\section*{Landau--Rumer loss of a shear mode}

\subsection*{Result and device values}

A transverse acoustic mode of angular frequency $\omega=2\pi f$ loses energy to thermal longitudinal phonons of a crystal at temperature $T$. The quality factor is $Q=\omega/\Gamma$, where $\Gamma$ is the decay rate of the mode's excess energy. Let $\tau$ be the lifetime of the thermal phonons and $\Theta$ the Debye temperature. For $\omega\tau\gg1$ and $\hbar\omega\ll k_BT\ll k_B\Theta$, the isotropic model below gives
\begin{equation}
\frac1Q=\frac{\pi^3}{30}\,g^2\,r(1-r^2)\,\frac{(k_BT)^4}{\rho v_l^5\hbar^3},
\qquad r=\frac{v_t}{v_l}.
\label{eq:result}
\end{equation}
Here $\rho$ is the density, $v_t$ and $v_l$ are the transverse and longitudinal sound speeds, and $g$ is a dimensionless strain coupling. The frequency cancels, so $fQ$ is proportional to $f$ at fixed temperature and to $T^{-4}$ at fixed frequency.

Take a silicon shear-mode resonator at 5 GHz and 10 K. The isotropic model gets $\rho v_l^2=C_{11}=$ 165.64 GPa and $\rho v_t^2=C_{44}=$ 79.51 GPa (compiled values, Oses 2018), and $\Theta=$ 645 K (compiled value, Råsander 2015). The density 2300 kg/m$^3$, the coupling $g=$ 1 and the lifetime $\tau=$ 10 ns are assumed. Then:
\begin{itemize}
\item $v_l=$ 8.49 km/s, $v_t=$ 5.88 km/s and $r=$ 0.693;
\item $\omega\tau=$ 314, $\hbar\omega/k_BT=$ 0.0240 and $T/\Theta=$ 0.0155;
\item $1/Q=$ 1.14 parts per billion, or $Q=$ 878 million;
\item $fQ=$ 4.39 EHz.
\end{itemize}
These losses belong to the model, since they rest on assumed parameters.

\subsection*{Shared model}

Let the mode travel along $x$ with wavenumber $q=\omega/v_t$ and displacement along $y$. Its shear is $s=\partial u_y/\partial x$. A thermal longitudinal phonon has wavevector $\mathbf k$, frequency $\Omega=v_lk$ and direction $\mathbf n=\mathbf k/k$. Positions and wavevectors refer to the undeformed crystal.

In an isotropic solid the first-order frequency shift under a traceless strain $e_{ij}$ is $-g\,\Omega\,n_in_je_{ij}$. Simple shear has $e_{xy}=e_{yx}=s/2$, hence
\begin{equation}
\delta\Omega=-g\,\Omega\,h(\mathbf n)\,s,\qquad
h=n_xn_y=\mu\sqrt{1-\mu^2}\cos\varphi,
\label{eq:coupling}
\end{equation}
with $\mu=\cos\theta$ measured from the $x$ axis. This defines $g$.

Thermal phonons have $k\gg q$. Absorption of the mode by a longitudinal phonon, $\mathbf k\to\mathbf k'=\mathbf k+\mathbf q$, requires $v_l(k'-k)=v_tq$. Squaring $k'=k+rq$ gives
\begin{equation}
\mu=r-\frac{(1-r^2)q}{2k}\;\longrightarrow\;r .
\label{eq:angle}
\end{equation}
Since $r<1$, the process is allowed.

Thermal transverse phonons drop out in the limit $\omega\tau\to\infty$:
\begin{itemize}
\item Conversion from transverse to longitudinal needs $v_t(k+q)=v_lk'\ge v_l(k-q)$. This bounds $k$ by $q(1+r)/(1-r)$, contrary to $k\gg q$.
\item Conversion from longitudinal to transverse needs $v_tk'=v_lk+v_tq>v_t(k+q)$, contrary to $k'\le k+q$.
\item Scattering from transverse to transverse needs $k'=k+q$, so $\mathbf n$ lies along $x$. With $P$ the projector normal to $\mathbf n$, isotropy admits the couplings $(n_in_je_{ij})P$ and $PeP$ for traceless strain. Both vanish at that direction.
\end{itemize}

\subsection*{Route 1: golden rule}

Quantise the mode in a volume $V$, with occupation $N$. Its displacement operator is
\begin{equation}
u_y=\sqrt{\frac{\hbar}{2\rho V\omega}}\left(a\,e^{iqx}+a^\dagger e^{-iqx}\right).
\end{equation}
Differentiation brings down $\pm iq$. By \eqref{eq:coupling}, the squared matrix element for $\mathbf k\to\mathbf k+\mathbf q$, without occupation factors and at leading order in $q/k$, is
\begin{equation}
|M|^2=g^2\hbar^2\Omega^2h^2\,\frac{\hbar q^2}{2\rho V\omega}.
\end{equation}
Let $n_B(\Omega)=1/(e^{\hbar\Omega/k_BT}-1)$, and write $n$ and $n'$ for its values at $\mathbf k$ and $\mathbf k'$. Absorption minus emission carries the factor
\begin{equation}
Nn(1+n')-(N+1)n'(1+n)=N(n-n')-n'(1+n).
\end{equation}
The part proportional to $N$ sets the decay rate towards equilibrium:
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\sum_{\mathbf k}|M|^2(n-n')\,
\delta(\hbar\Omega'-\hbar\Omega-\hbar\omega).
\end{equation}
For $\hbar\omega\ll k_BT$, $n-n'=-\omega\,\partial n_B/\partial\Omega$. For $q\ll k$, the delta function becomes $\delta(\mu-r)/(\hbar v_lq)$. Replace the sum by $V\int d^3k/(2\pi)^3$. The azimuthal integral of $\cos^2\varphi$ is $\pi$, so
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\,\frac{1}{8\pi^3}\,
\frac{g^2\hbar^3q^2}{2\rho\omega}\,\frac{\omega}{\hbar v_lq}\,
\pi r^2(1-r^2)\,\frac{K}{v_l^3}.
\label{eq:gamma}
\end{equation}
The radial factor, with $x=\hbar\Omega/k_BT$ and the upper limit $\Theta/T$ extended to infinity, is
\begin{equation}
K=\int_0^\infty\Omega^4\left(-\frac{\partial n_B}{\partial\Omega}\right)d\Omega
=\left(\frac{k_BT}{\hbar}\right)^4\int_0^\infty\frac{4x^3}{e^x-1}\,dx
=\frac{4\pi^4}{15}\left(\frac{k_BT}{\hbar}\right)^4 .
\label{eq:radial}
\end{equation}
Insertion gives
\begin{equation}
\Gamma=\frac{\pi^3}{30}\,g^2r^2(1-r^2)\,
\frac{q\,(k_BT)^4}{\rho v_l^4\hbar^3}.
\end{equation}
Division by $\omega=v_tq=r v_lq$ yields \eqref{eq:result}. The rate grows as $\omega$, and the loss per radian therefore does not depend on frequency.

\subsection*{Route 2: work done on a phonon gas}

Now treat the mode as a classical wave, $s=s_0\cos(qx-\omega t)$. The phonon distribution $n(\mathbf r,\mathbf k,t)$ obeys a Boltzmann equation with local frequency $\Omega+\delta\Omega$ and relaxes towards $n_B(\Omega+\delta\Omega)$ in the time $\tau$. The factor $\cos\varphi$ in $h$ averages to zero, so there is no first-order temperature shift.

Write $n=n_B(\Omega)+n_B'\,\delta\Omega+m$, where $n_B'=\partial n_B/\partial\Omega$. To first order in the strain, the force term cancels the spatial derivative of $n_B'\,\delta\Omega$. What remains is
\begin{equation}
\frac{\partial m}{\partial t}+v_l\mu\frac{\partial m}{\partial x}+\frac m\tau
=-n_B'\,\frac{\partial\,\delta\Omega}{\partial t}.
\end{equation}
With $\delta\Omega=\mathrm{Re}\,[D e^{i(qx-\omega t)}]$ and $D=-g\Omega hs_0$, the solution is
\begin{equation}
m=\mathrm{Re}\left[\frac{i\omega\tau\,n_B'D}{1-i(\omega-v_lq\mu)\tau}\,
e^{i(qx-\omega t)}\right].
\end{equation}
The wave does work on the gas at the mean rate per volume $\langle\int\hbar n\,\partial_t\delta\Omega\,d^3k/(2\pi)^3\rangle$. The terms $n_B$ and $n_B'\delta\Omega$ average to zero over a period, and $m$ gives
\begin{equation}
p=\frac{\hbar\omega^2}{2}\int\frac{d^3k}{(2\pi)^3}\,(-n_B')\,
\frac{g^2\Omega^2h^2s_0^2\,\tau}{1+(\omega-v_lq\mu)^2\tau^2}.
\end{equation}
The wave's mean energy density is $W=\rho v_t^2s_0^2/2$, and $1/Q=p/(\omega W)$. The radial integral is again \eqref{eq:radial}. Since $v_lq/\omega=1/r$,
\begin{equation}
\frac1Q=\frac{\pi^2g^2(k_BT)^4}{30\rho v_t^2v_l^3\hbar^3}\,J,\qquad
J=\int_{-1}^{1}\frac{\mu^2(1-\mu^2)\,\omega\tau}{1+\omega^2\tau^2(1-\mu/r)^2}\,d\mu .
\label{eq:kinetic}
\end{equation}
For $\omega\tau\to\infty$ the Lorentzian tends to $\pi r\,\delta(\mu-r)$, so
\begin{equation}
J\to\pi r^3(1-r^2).
\end{equation}
With $v_t=rv_l$, \eqref{eq:kinetic} becomes \eqref{eq:result}. The lifetime has cancelled: phonons that keep pace with the wave, $v_l\mu=v_t$, take up its energy. At the device values, $J$ is 0.993 times its limit.

The integral $J$ at finite $\omega\tau$ is compared with its limit $\pi r^3(1-r^2)$ in the figure, with $r=$ 0.693 held fixed. The longitudinal contribution lies far below the limit for $\omega\tau\lesssim1$ and rises towards it as $\omega\tau$ grows. At the device value, $\omega\tau=$ 314, the two nearly coincide.

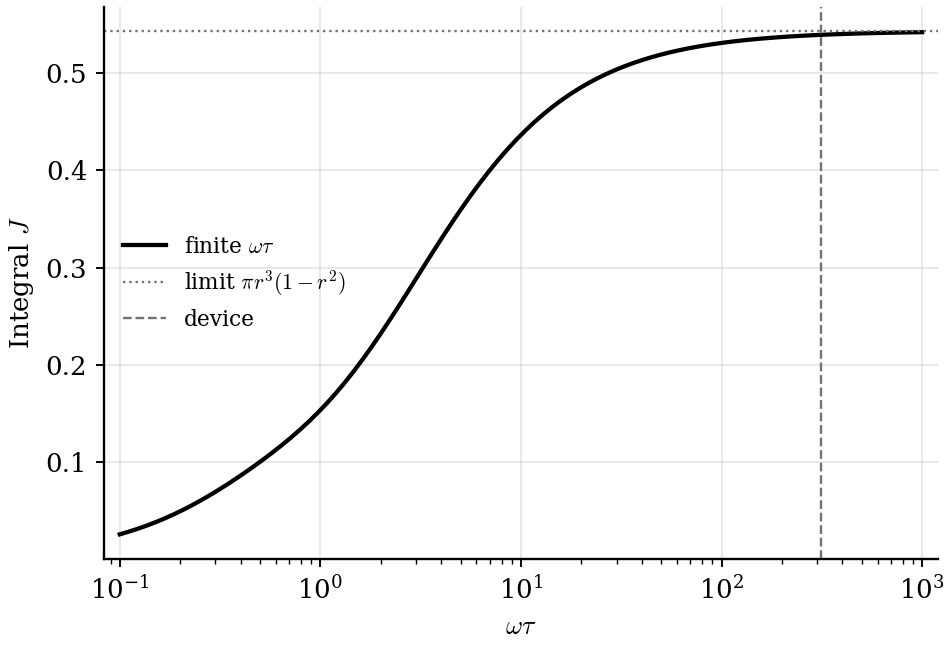

A standing shear mode is a sum of waves with wavenumbers $q$ and $-q$. Their cross terms in $p$ and $W$ vary as $\cos2qx$ or $\sin2qx$ and vanish on averaging over a whole number of half wavelengths. The standing mode therefore has the same $Q$.

\subsection*{What each route assumes}

Both routes assume an isotropic bulk crystal, linear dispersion, thermal phonons in equilibrium apart from the linear response, the coupling \eqref{eq:coupling}, and $\hbar\omega\ll k_BT\ll k_B\Theta$. Both count three-phonon processes with $k\gg q$. Other losses, such as radiation into supports, are outside the model.

\begin{itemize}
\item \textbf{Route 1} assumes first-order transition rates and sharp phonon energies. The second premise requires $\hbar/\tau\ll\hbar\omega$, that is $\omega\tau\gg1$. The mode is quantised, and no collision model enters.
\item \textbf{Route 2} assumes a classical wave of small strain, phonon packets short compared with its wavelength, and a single relaxation time. Equation \eqref{eq:kinetic} gives the longitudinal contribution at finite $\omega\tau$. The limit $\omega\tau\to\infty$ removes both $\tau$ and the transverse contribution.
\end{itemize}